Dear Lena,

Your question about the memory array comes down to this: if we change a turning field, the stray field, the spread of the cells or the field history, how does the moment regained on a reversal curve respond? The Preisach representation gives the sign and the size of each response.

CONVENTIONS

Let m be the total moment of the free layers along the field, divided by its saturation value, so that m runs from −1 to +1. H is the applied field multiplied by μ₀, in mT. A first-order reversal curve (FORC) starts at positive saturation, falls to Hᵣ and rises again to H. Its moment is m(H, Hᵣ), with H ≥ Hᵣ.

A hysteron is a two-state element. It goes to +1 when H rises past α and to −1 when H falls past β, with α ≥ β. The classical Preisach model adds hysterons with a density ρ(α, β) whose integral is 1.

THE RESULT

I assume that m does not depend on the sweep rate, that the field is piecewise monotonic and starts from positive saturation, and that the two saturation values are ±1. I also assume that m(H, Hᵣ) has a continuous mixed second derivative and that each FORC starts with zero slope. Under these premises the array is a classical Preisach model if and only if it has two properties.

Wiping-out: when the field returns to an earlier extremum without having passed the extremum before that one, the excursion made since then is forgotten.
Congruency: all closed minor loops between the same two fields have the same shape, apart from a vertical displacement.

The density is then

ρ(H, Hᵣ) = −½ ∂²m/∂H∂Hᵣ.

First, suppose the hysterons are given. After a fall to Hᵣ, all those with β > Hᵣ are down. A rise to H, below the previous maximum, turns up those with Hᵣ < β ≤ α < H and no others. The regained moment is therefore

R(H, Hᵣ) = m(H, Hᵣ) − m(Hᵣ, Hᵣ) = 2 ∬ρ dα dβ over that triangle.

It depends on the two fields alone, and the same triangle turns down on the way back, which gives congruency. For wiping-out, let the field leave a maximum and return to it without having passed the minimum before it. Of the hysterons turned down in between, those with α below the maximum are turned up again. Those with α above it were already down at the maximum, because the earlier minimum had turned them down and the rise from there did not turn them up. Every hysteron is thus as it was at the maximum, and a return to a minimum behaves likewise. Differentiating R with respect to H and Hᵣ gives −2ρ, hence the formula.

Conversely, suppose the two properties hold, and define ρ by the formula. Because each FORC starts with zero slope, integrating ρ over the triangle returns R/2. To find the moment at any instant, count the present field as the last turning field and delete from the history every excursion forgotten by wiping-out. Where a rise or fall passes an earlier extremum, the inner loop is deleted and the outer branch continues. Each remaining rise or fall between successive turning fields is then one branch of a loop that closes on return. By congruency, the height of that loop is the R of the FORC with the same two fields. The hysterons obey wiping-out too, so the same excursions are deleted for them. They thus reproduce every remaining step from the same starting value, and so the moment at every instant. The sign of ρ was not used.

THE MODEL ARRAY

Let each cell be one hysteron, without interaction between cells. Let α and −β be independent, with the same distribution: a raised cosine centred on an assumed a = 60 mT with an assumed half-width w = 40 mT. Since w < a, every cell has β < 0 < α. The fraction of cells with α below a + wt is

F(t) = ½[1 + t + sin(πt)/π], for −1 ≤ t ≤ 1.

For turning fields within the two distributions, the triangle then gives a product:

R = 2 F((H − a)/w) F((−Hᵣ − a)/w).

The first factor counts cells that can be turned up by H, the second those that were turned down at Hᵣ. As the reference case, fall to −60 mT and rise to +60 mT. Both factors are ½, so R = ½. The density has its peak there, with height 1/w² = 6.25 × 10⁻⁴ per mT².

Now make one change at a time. It is convenient to write F(t) = ½ + s(t), with s(t) = ½[t + sin(πt)/π], an odd function.

CHANGE 1: A DEEPER REVERSAL FIELD

Let the field fall to −70 mT instead, and return to the same H.

Reasoning: more cells turn down, and half of the additional ones come back up at H. R must grow, to first order in the change.

Calculation: with d = 10 mT of extra depth, R = ½ + s(d/w) = 0.738, a gain of 0.238. The tangent at the reference point would give d/w = 0.250. The gain is smaller because the distribution of β thins out away from its centre.

CHANGE 2: A STRAY FIELD

Return to the reference fields, and let the fixed reference layers add an assumed field b = 10 mT, pointing up, at every cell.

Reasoning: each cell now switches at applied fields lower by b. More cells can be turned up at H, but fewer were turned down at Hᵣ. To first order the two effects cancel. What remains is a product of two numbers with a fixed sum, which is largest when they are equal. R must fall, and a stray field pointing down must lower it by the same amount.

Calculation: R = 2[½ + s(b/w)][½ − s(b/w)] = ½ − 2s(b/w)² = 0.387, a loss of 0.113. This is less than the gain that the same number of millitesla produced in change 1. For small b the loss approaches 2(b/w)², so it is quadratic in b.

The field change δ is the extra depth d of the reversal field on one curve and the stray field b on the other, with a = 60 mT, w = 40 mT and all other fields held at their reference values. A negative δ means a shallower reversal or a stray field pointing down. The curve for the reversal field passes through the reference point with a slope, whereas the curve for the stray field has its maximum there and falls equally on both sides.

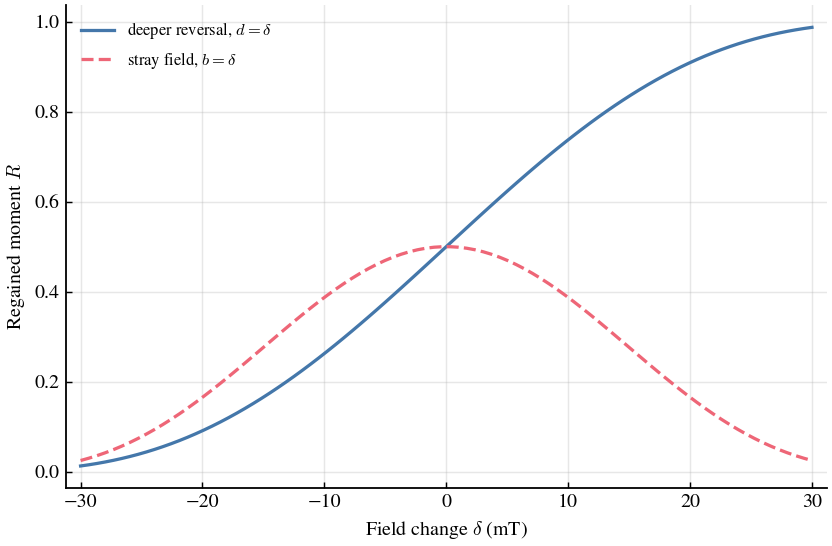

The FORC density shows the sign of b, which R conceals. Its peak keeps its height and moves by −b in both H and Hᵣ, to H = 50 mT and Hᵣ = −70 mT. Shifting both turning fields by −b restores R = ½.

CHANGE 3: A WIDER SPREAD OF CELLS

Remove the stray field and raise the half-width from 40 mT to an assumed 50 mT, with the centres kept.

Reasoning: the turning fields sit at the centres of symmetric distributions. Half of the cells lie on either side, however wide the distributions are. R must stay put, while the same total weight, spread over a larger area, must lower the density peak.

Calculation: R = 2 · ½ · ½ = ½, as before. The peak falls to 4.00 × 10⁻⁴ per mT², which is 0.640 of its former height. A single R at these fields therefore cannot reveal the spread, but the FORC density can.

CHANGE 4: ANOTHER HISTORY

Go back to the first half-width. Before the cycle, take the array to negative saturation, then up to 80 mT, and only then down to −60 mT and up to +60 mT.

Reasoning: congruency forbids any change in R. The level of the loop may change, however. Cells with α above 80 mT have never been turned up, so the loop must lie lower than on the FORC.

Calculation: R = ½ again. At −60 mT the FORC has m = 0. With the new history m = F((80 − 60)/40) − 1 = −0.0908, and the whole loop is displaced by this amount.

This last change is the one I would ask you to measure first, because it tests the representation itself. If the two histories give different values of R, then no classical Preisach density can describe the array, whatever map the second derivative produces.

Yours,
Martin